Condon diffraction bands: reflection and interference structure in bound-free emission

A diatomic molecule that radiates from one vibrational level v′ of a bound electronic state to a repulsive state emits a continuum. The undulations in the intensity of this continuum are the Condon diffraction bands. Their height, spacing and number follow from the two potential curves through the phase difference of the two nuclear wavefunctions.

1. Premises and conventions

A prime marks the upper state and a double prime the lower state. Primes do not denote derivatives. R is the internuclear distance and μ the reduced mass of the nuclei.

P1. The Born–Oppenheimer separation holds. The nuclei move on a curve V′(R) or V″(R). Rotation is left out, so the nuclear motion is one-dimensional.

P2. V′ has a single well. The level v′ has energy E′ and turning points R_in < R_out. V″ is repulsive: its slope is negative everywhere, and it tends to the zero of energy at large R. A lower state of energy E″ > 0 therefore has one turning point, R_t.

P3. The emission is a spontaneous electric-dipole transition, treated by the golden rule, with an electronic transition moment of magnitude M that does not depend on R (Condon approximation).

P4. The nuclear wavefunctions have the WKB form in the classically allowed regions. This requires that the local wavelength changes little over one wavelength, and that each potential is close to linear across the neighbourhood of a turning point, so that the linear connection formula applies.

P5. The overlap integral is evaluated to leading order in ħ by stationary phase: the neighbourhoods of points where the phase of the integrand is stationary are kept, and the rest is dropped. Each neighbourhood, whose width is found below, is short compared with its distance from the turning points and with the distance over which the nuclear speeds change.

Both wavefunctions are real. The bound function ψ′ is normalised to one, and the continuum function ψ″ to a delta function of energy. The photon energy is ħω = E′ − E″. For ω > 0, P3 gives the emission rate per unit final energy:

dA/dE″ = ω³ M² S² / (3π ε₀ ħ c³),   S(E″) = ∫ ψ′ ψ″ dR.   (1)

The Franck–Condon density S² has the dimension of inverse energy. The factor ω³ is smooth and positive, so the zeros of the spectrum are those of S. Below, "intensity" means S², the spectrum with the prefactor of (1) divided out.

2. The two wavefunctions

Define the local momenta, speeds and phases by

p′ = √(2μ(E′ − V′)),   u′ = p′/μ,   θ′(R) = (1/ħ) ∫ p′ dR from R_in to R,

p″ = √(2μ(E″ − V″)),   u″ = p″/μ,   θ″(R) = (1/ħ) ∫ p″ dR from R_t to R.

By P4, each wavefunction to the right of its inner turning point is a constant times cos(θ − π/4)/√u. The shift π/4 comes from the connection formula.

For the bound state, replace the rapidly oscillating cos² by its mean 1/2 in the normalisation integral. The integral of dR/u′ across the well is T/2, where T is the classical vibrational period. The squared constant times T/4 must equal one, so

ψ′ = √(4/(T u′)) cos(θ′ − π/4).   (2)

The function must also match the decaying solution beyond R_out. This gives the Bohr–Sommerfeld condition

θ′(R_out) = (v′ + 1/2)π.   (3)

At large R the continuum function is a cosine of some amplitude C and wavenumber k = p″/ħ. The overlap of two such waves on a half line is (π/2)C² times a delta function of k. Since dE″/dk = ħu″, this equals (π/2)C²ħu″ times a delta function of energy. Energy normalisation therefore requires C² = 2/(πħu″), and

ψ″ = √(2/(πħu″)) cos(θ″ − π/4).   (4)

3. The Condon point and the Mulliken potential

The product of the cosines in (2) and (4) is

(1/2) cos(θ′ − θ″) + (1/2) cos(θ′ + θ″ − π/2).

The phase of the second term has the derivative (p′ + p″)/ħ, which is positive wherever both motions are allowed. It has no stationary point there, and P5 drops it. What remains is

S = √(2/(πħT)) ∫ cos φ / √(u′u″) dR,   φ = θ′ − θ″.   (5)

Introduce the Mulliken potential, which is the lower curve raised by the kinetic energy of the upper level:

X(R) = V″(R) + E′ − V′(R).   (6)

The definitions of the momenta give p′² − p″² = 2μ(X − E″). Dividing by ħ(p′ + p″) gives

dφ/dR = (p′ − p″)/ħ = 2(X − E″) / (ħ(u′ + u″)).   (7)

The phase is thus stationary at a point R*, called a Condon point, where

X(R*) = E″,   or equivalently   V′(R*) − V″(R*) = ħω.   (8)

At this point p′ = p″. The transition conserves both the position and the momentum of the nuclei, which is the classical Franck–Condon principle. We write u for the common speed at R*, and

g = dX/dR = −d(V′ − V″)/dR

for the slope of the Mulliken potential there.

4. Intensity from one Condon point

Suppose that (8) has one root in the well and that g ≠ 0. Differentiate (7) at R*. The term containing the derivative of the speeds is multiplied by X − E″ and vanishes, leaving

d²φ/dR² = g/(ħu).

With Φ = φ(R*), the phase near the Condon point is

φ ≈ Φ + g(R − R*)²/(2ħu).

The neighbourhood that contributes has a width of order √(ħu/|g|). We take g to be nearly constant across it. By P5 we may also set √(u′u″) = u and extend the limits to infinity. The Fresnel integral over the whole x axis is, for real q ≠ 0,

∫ cos(Φ + qx²/2) dx = √(2π/|q|) cos(Φ + σπ/4),

where σ is the sign of q. With q = g/(ħu), equation (5) becomes

S = √(2/(πħT)) (1/u) √(2πħu/|g|) cos(Φ + σπ/4) = √(4/(T u |g|)) cos(Φ + σπ/4).   (9)

The intensity is therefore

S² = 4 cos²(Φ + σπ/4) / (T u |d(V′ − V″)/dR|),   (10)

with everything evaluated at R*. Here σ = +1 where X rises with R and σ = −1 where it falls.

The prefactor has a classical meaning. An oscillator crosses an interval dR twice per period, so it is found there with probability 2dR/(Tu). Equation (8) maps that interval onto an energy interval |g|dR. The classical probability per unit energy is then 2/(Tu|g|), which is (10) with cos² replaced by 1/2. The quantum spectrum oscillates between zero and twice the classical one.

5. Spacing of the bands

The phase Φ depends on E″ in two ways: through the position of R*, and through θ″ at fixed R. The upper phase θ′ at fixed R does not contain E″. The chain rule gives

dΦ/dE″ = (dφ/dR)(dR*/dE″) − ∂θ″/∂E″.

The first term vanishes because φ is stationary at R*. In the second, Leibniz's rule produces a term from the moving lower limit R_t, which vanishes because p″(R_t) = 0. Under the integral sign, ∂p″/∂E″ = μ/p″ = 1/u″. Hence

dΦ/dE″ = −τ/ħ,   τ = ∫ dR/u″ from R_t to R*.   (11)

The time τ is the classical travel time on the lower curve, at energy E″, from the turning point to the Condon point. It is positive, so Φ decreases strictly with E″ and increases with photon energy.

We define the band maxima as the maxima of the factor cos² in (10). Between two neighbouring ones Φ changes by π. Integrating (11) over that interval gives ∫ τ dE″ = πħ, so their separation is

ΔE = πħ/τ_mean,   (12)

where τ_mean is the mean of τ over the interval. When τ changes little from one band to the next, the spacing is πħ/τ. Because E′ is fixed, the spacing in photon energy is the same.

6. Monotonic Mulliken potential: reflection structure

Let g be nonzero throughout the well. At the turning points of the upper level E′ = V′, so (6) gives

X(R_in) = V″(R_in),   X(R_out) = V″(R_out).

Since V″ is repulsive, the first value is the larger. A monotonic X must therefore fall, and σ = −1. Each energy between these two values has one Condon point, and we call this energy range the classical band. P5 excludes its two ends from (10), because u vanishes there, but Φ is defined and continuous up to both ends.

At the high-energy end, R* = R_in. There p″ = p′ = 0, so R_t coincides with R*. Both phase integrals have zero length, and Φ = 0.

At the low-energy end, R* = R_out. Again R_t coincides with R*, so θ″ = 0. Now θ′ spans the whole well, and (3) gives Φ = (v′ + 1/2)π.

By (11), Φ passes monotonically between these limits. The argument Φ − π/4 of the cosine thus runs once from −π/4 to (v′ + 1/4)π, and

maxima lie at Φ = (n + 1/4)π,   n = 0, 1, …, v′,
zeros lie at Φ = (n + 3/4)π,   n = 0, 1, …, v′ − 1.   (13)

There are v′ + 1 maxima separated by v′ zeros, as many as the lobes and nodes of ψ′². This is reflection structure. The band n = 0 has the lowest photon energy and comes from the inner side of the well. Under these premises, counting the bands across the whole classical band determines v′.

7. Non-monotonic Mulliken potential: interference structure

Now let X have one extremum inside the well, at R_c, with value X_c and curvature κ = d²X/dR² ≠ 0. Inside the well (6) gives X > V″(R) > V″(R_out) = X(R_out), so the extremum is a maximum and κ < 0. For V″(R_in) < E″ < X_c, equation (8) has two roots in the well, R₁ < R₂, with slopes of opposite sign.

If their neighbourhoods do not overlap, each root contributes a term of the form (9). Call the amplitudes C₁ and C₂, and the full arguments of the cosines α₁ and α₂. With α = (α₁ + α₂)/2 and χ = (α₂ − α₁)/2, the addition theorem gives

S = C₁ cos α₁ + C₂ cos α₂ = (C₁ + C₂) cos α cos χ + (C₁ − C₂) sin α sin χ.   (14)

Equation (11) holds for each root, with travel times τ₁ < τ₂. Therefore

dα/dE″ = −(τ₁ + τ₂)/(2ħ),   dχ/dE″ = −(τ₂ − τ₁)/(2ħ).

When τ₂ − τ₁ is small compared with τ₁ + τ₂, χ is nearly constant over one oscillation of α. Then S² shows fringes with spacing 2πħ/(τ₁ + τ₂). Their envelope is the sum of the squared coefficients of cos α and sin α in (14), which is C₁² + C₂² + 2C₁C₂ cos 2χ. It repeats over the longer interval 2πħ/(τ₂ − τ₁), set by the travel time between the two Condon points. This is interference structure.

As E″ approaches X_c the two roots merge and g tends to zero, so the quadratic expansion of section 4 must be carried one order further. Put x = R − R_c and X ≈ X_c + κx²/2. Let u_c be the value of u′ at R_c, and take |E″ − X_c| small compared with the kinetic energy μu_c²/2. By this condition and P5, both speeds in (5) and (7) may be replaced by u_c. Integrating (7) gives

φ ≈ φ_c + (X_c − E″)x/(ħu_c) + κx³/(6ħu_c),   (15)

where φ_c is the value of φ at R_c for the energy E″. Define a length, an energy and a scaled detuning:

ℓ = (2ħu_c/|κ|)^(1/3),   W = ħu_c/ℓ = (ħ²u_c²|κ|/2)^(1/3),   z = (E″ − X_c)/W.

The length ℓ is the width to which P5 now applies, and X is taken to be parabolic over the contributing region. The substitution x = −ℓt turns (15) into φ_c + zt + t³/3. On expanding the cosine, the part containing sin(zt + t³/3) is odd in t and integrates to zero. The even part is the Airy integral over the whole t axis:

∫ cos(zt + t³/3) dt = 2π Ai(z).

Equation (5) gives S = √(2/(πħT)) (ℓ/u_c) 2π Ai(z) cos φ_c. Using ℓ/u_c = ħ/W,

S² = (8πħ/(T W²)) Ai²(z) cos² φ_c.   (16)

Since R_c is fixed, differentiating as in section 5 gives dφ_c/dE″ = −τ_c/ħ, where τ_c is the travel time on the lower curve from R_t to R_c. The factor cos² φ_c produces fringes with spacing πħ/τ_c, and Ai² is their envelope, with energy scale W.

The fringes are fast on that scale. At E″ = X_c the lower-state speed rises from zero at R_t to u_c at R_c, because V″ falls. Hence τ_c > (R_c − R_t)/u_c, and

(πħ/τ_c)/W = πℓ/(u_c τ_c) < πℓ/(R_c − R_t),

which is small by P5.

The envelope is finite at E″ = X_c. Its highest peak lies at z = −1.02 and its first zero at z = −2.34, both on the side z < 0 where two Condon points exist. For z > 0 there is no real Condon point, and at large z the envelope decays as exp(−(4/3)z^(3/2))/√z.

For large negative z, put ζ = (2/3)|z|^(3/2). The asymptotic form of the Airy function gives Ai²(z) ≈ cos²(ζ − π/4)/(π√|z|), so (16) becomes

S² ≈ (8ħ/(T W² √|z|)) cos²(ζ − π/4) cos² φ_c.

The two-point formula gives the same result. The roots lie at t = ±√|z|, where |g| = 2W√|z|/ℓ, so both squared amplitudes equal 2ħ/(T W² √|z|). The arguments of the two cosines are φ_c ∓ (ζ − π/4). Inserting these in (14) and squaring reproduces the last expression, so (14) and (16) join in their common range.

8. Numerical illustration: a model of the H₂ a → b continuum

We represent the a state by a Morse well and the b state by an exponential wall:

V′ = V∞ + D(w² − 2w),   V″ = Dw²,   w = exp(−β(R − R_e)).   (17)

These forms, including the shared D and β, are assumptions of the model. The assumed parameters are D = 3 eV, β = 1.5 Å⁻¹ and V∞ = 10 eV. The displacement R − R_e is allowed to run over the whole real line, so R_e drops out. The atomic mass is given as 1.008 amu, μ is half of it, and the selected level is v′ = 3. All numbers below belong to this model and are not measured properties of H₂.

Define

λ = √(2μD)/(ħβ),   u₀ = √(2D/μ),   ξ = E″/D,

and write E′ = V∞ − Dη² with 0 < η < 1, and ρ = √(1 − η²). The speeds are u′ = u₀√(2w − w² − η²) and u″ = u₀√(ξ − w²). The upper turning points are w = 1 + ρ (inner) and w = 1 − ρ (outer), and the lower one is w = √ξ. With dR = −dw/(βw), the phase integrals are

θ′ = λ[arccos((w − 1)/ρ) − η arccos((w − η²)/(ρw)) − u′/u₀],
θ″ = λ[√ξ arcosh(√ξ/w) − u″/u₀].   (18)

Each vanishes at its inner turning point and has the required derivative with respect to w, namely −λ/(u₀w) times the speed. At the outer turning point θ′ = λπ(1 − η), so (3) gives η = 1 − (v′ + 1/2)/λ. The substitution w = 1 + ρ cos t in the period integral gives T = 2π/(βu₀η). The values are λ = 17.9, η = 0.805, E′ = 8.06 eV and T = 15.4 fs.

The Mulliken potential is X = D(2w − η²). Its slope g = −2βDw is negative everywhere, so section 6 applies and predicts four bands. The classical band runs from E″ = D(1 − ρ)² = 0.496 eV to D(1 + ρ)² = 7.62 eV. All of it lies below E′, so all of it is reached in emission.

The Condon point is w* = (ξ + η²)/2. The speed terms in (18) cancel there, and

Φ = λ[arccos((w* − 1)/ρ) − η arccos((w* − η²)/(ρw*)) − √ξ arcosh(√ξ/w*)].   (19)

Equations (11) and (10) become

τ = arcosh(√ξ/w*)/(βu₀√ξ),   S² = η cos²(Φ − π/4) / (πD w* √(ξ − w*²)).   (20)

The model can also be solved without P4 and P5, which provides a test of (20). Put y = 2λw, s = λη and ν = λ√ξ. The two Schrödinger equations become

(y d/dy)² ψ′ + (λy − y²/4 − s²)ψ′ = 0,   (y d/dy)² ψ″ + (ν² − y²/4)ψ″ = 0.

The first has normalisable solutions for s = λ − v′ − 1/2, which is the same level as (3) gave. With L the generalised Laguerre polynomial of degree v′ and parameter 2s, and K the modified Bessel function of the second kind of order iν,

ψ′ = √(2sβ v′!/Γ(2s + v′ + 1)) y^s exp(−y/2) L(y),
ψ″ = (λ/π) √(β sinh(πν)/D) K(y/2).

The second constant is fixed by matching the amplitude √(π/(ν sinh πν)), with which K oscillates at small y, to that of (4). Expand L in powers of y and use the standard integral

∫ y^(m − 1) exp(−y/2) K(y/2) dy from 0 to ∞ = √π |Γ(m + iν)|²/Γ(m + 1/2),   m > 0.

The result is

S² = 2s v′! λ² sinh(πν) J² / (πD Γ(2s + v′ + 1)),
J = Σ (−1)^j binom(v′ + 2s, v′ − j) |Γ(s + j + iν)|² / (j! Γ(s + j + 1/2)),   (21)

with j running from 0 to v′. By the recurrence of the gamma function, J is the positive factor |Γ(s + iν)|² times a polynomial of degree v′ in ν². The quantum spectrum thus has at most v′ zeros at positive E″.

The first table lists the maxima found from (13) and (19). It compares the intensities (20) and (21) at those energies, and gives the position of the nearby peak of (21).

n | E″ (eV) | ħω (eV) | S² from (20) (1/eV) | S² from (21) (1/eV) | peak of (21), E″ (eV)
0 | 6.00 | 2.06 | 0.130 | 0.122 | 5.94
1 | 3.42 | 4.64 | 0.164 | 0.163 | 3.37
2 | 1.93 | 6.13 | 0.278 | 0.276 | 1.89
3 | 0.83 | 7.23 | 0.735 | 0.692 | 0.76

The second table lists the zeros between them. It evaluates τ at each zero of (20) and compares πħ/τ with the separation of the two adjacent maxima from (13).

between bands | zero of (20), E″ (eV) | zero of (21), E″ (eV) | τ (fs) | πħ/τ (eV) | separation (eV)
0 and 1 | 4.471 | 4.454 | 0.85 | 2.44 | 2.58
1 and 2 | 2.602 | 2.601 | 1.40 | 1.47 | 1.49
2 and 3 | 1.355 | 1.361 | 1.92 | 1.08 | 1.10

The three zeros of (21) exhaust the number its polynomial allows, so the quantum spectrum has the four lobes that the reflection rule predicts. The largest difference between the two calculations is 0.018 eV for the zeros, 0.068 eV for the maxima and 6.2 percent for the tabulated intensities. The separations differ from the local estimate πħ/τ by at most 5.9 percent. The travel time grows down the second table, so the bands of this model crowd together toward high photon energy, as (12) requires.

Four bands appear in both the quantum spectrum (21) and the stationary-phase spectrum (20), and the two curves stay close except near the ends of the classical band, where u tends to zero and (20) diverges. The intensity S² is plotted against E″ inside that band for v′ = 3, D = 3 eV and β = 1.5 Å⁻¹, so the photon energy increases to the left. The bands oscillate about the classical spectrum, which is (20) with cos² replaced by 1/2.

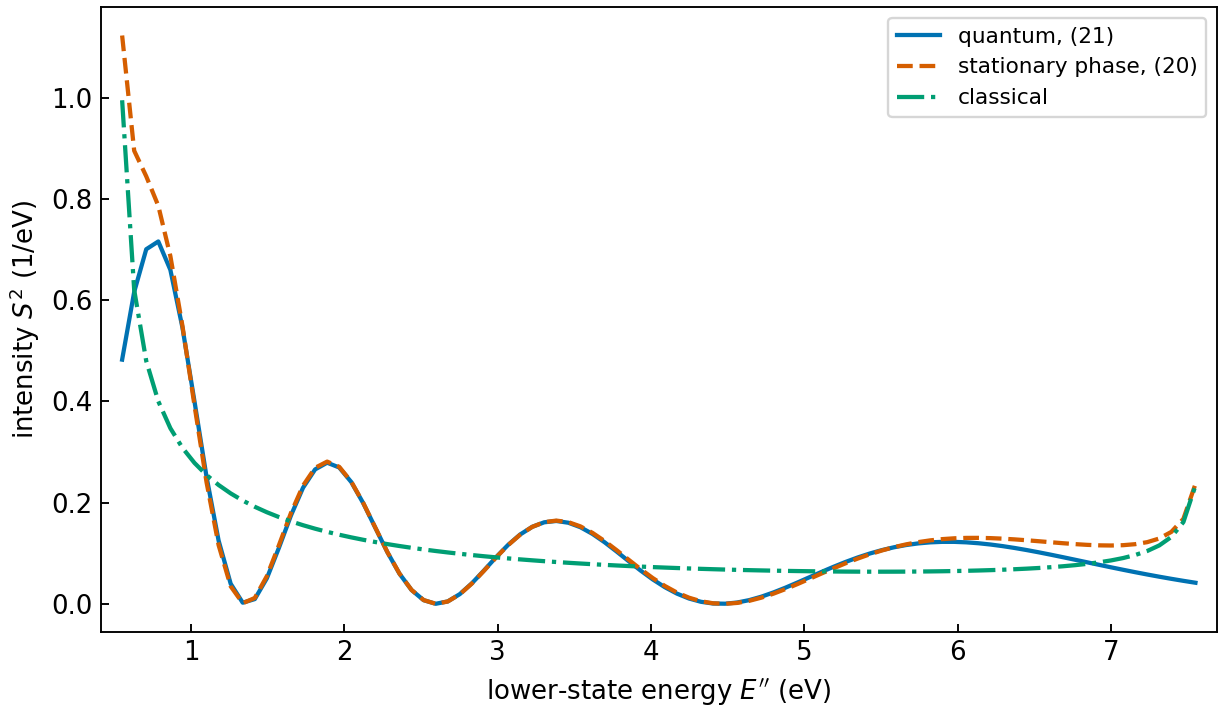

